# Choosing a diode when the heavier doping is uncertain

The slope of $1/C^2$ against reverse bias, with $C$ the capacitance of a p-n junction, gives a doping $N_{cv}$. Both sides contribute: for abrupt junctions with uniform dopings, the depletion approximation gives $1/N_{cv}=1/N_l+1/N_h$, where $N_l$ is the lighter doping and $N_h$ the heavier. To recover $N_l$, one subtracts $1/N_h$, using an assumed value of $N_h$. Suppose $N_l$, at most $10^{16}\ \mathrm{cm^{-3}}$, is wanted within 10 %, but the true $N_h$ may be anywhere from half to twice its nominal value. What nominal $N_h$ will do?

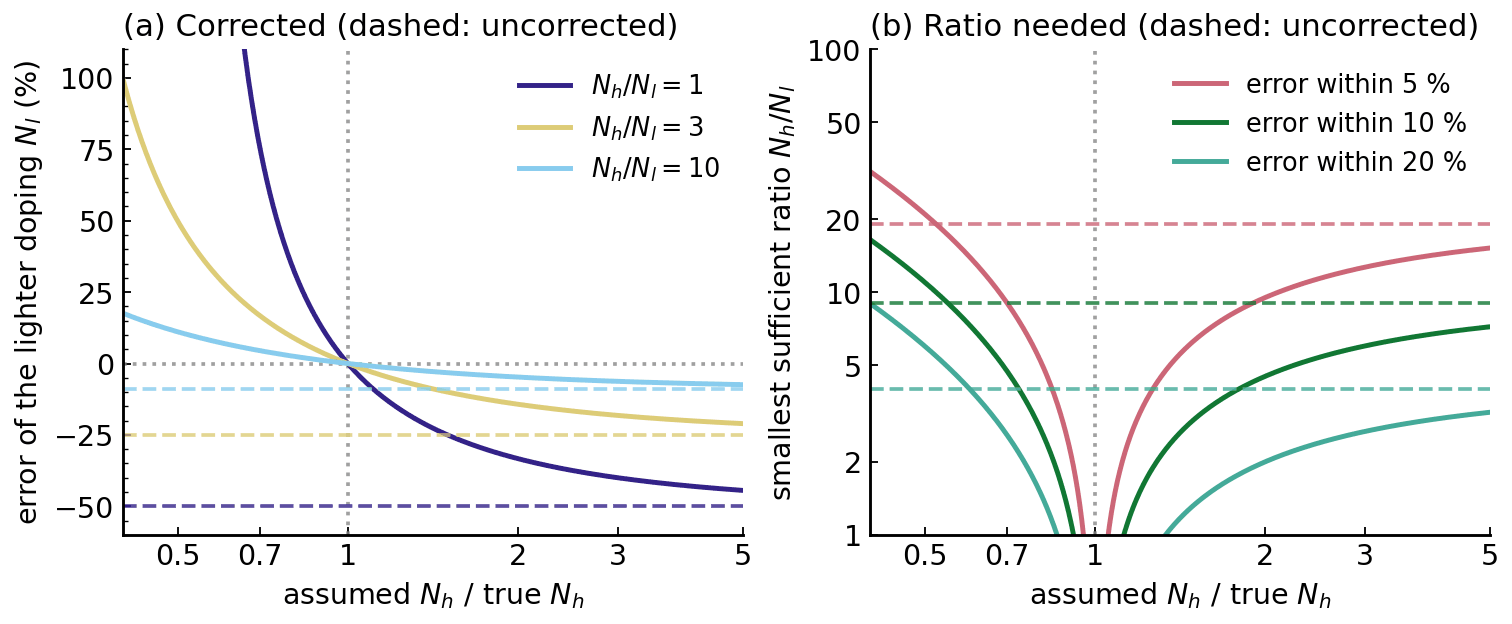

Assume the nominal value and use the green curve in panel (b), which gives the true ratio needed. If the true $N_h$ is half the nominal, the horizontal coordinate is 2 and the ratio must be 4.5. That sets the choice: a nominal $N_h$ of at least $9\times10^{16}\ \mathrm{cm^{-3}}$. Uncorrected, the dashed line demands a ratio of 9, and so twice that nominal doping.

If the true $N_h$ is instead twice the nominal, the coordinate is 0.5. Too much is now subtracted, and the curve rises to 11. But the chosen diode then has a ratio of at least 18, so it still passes.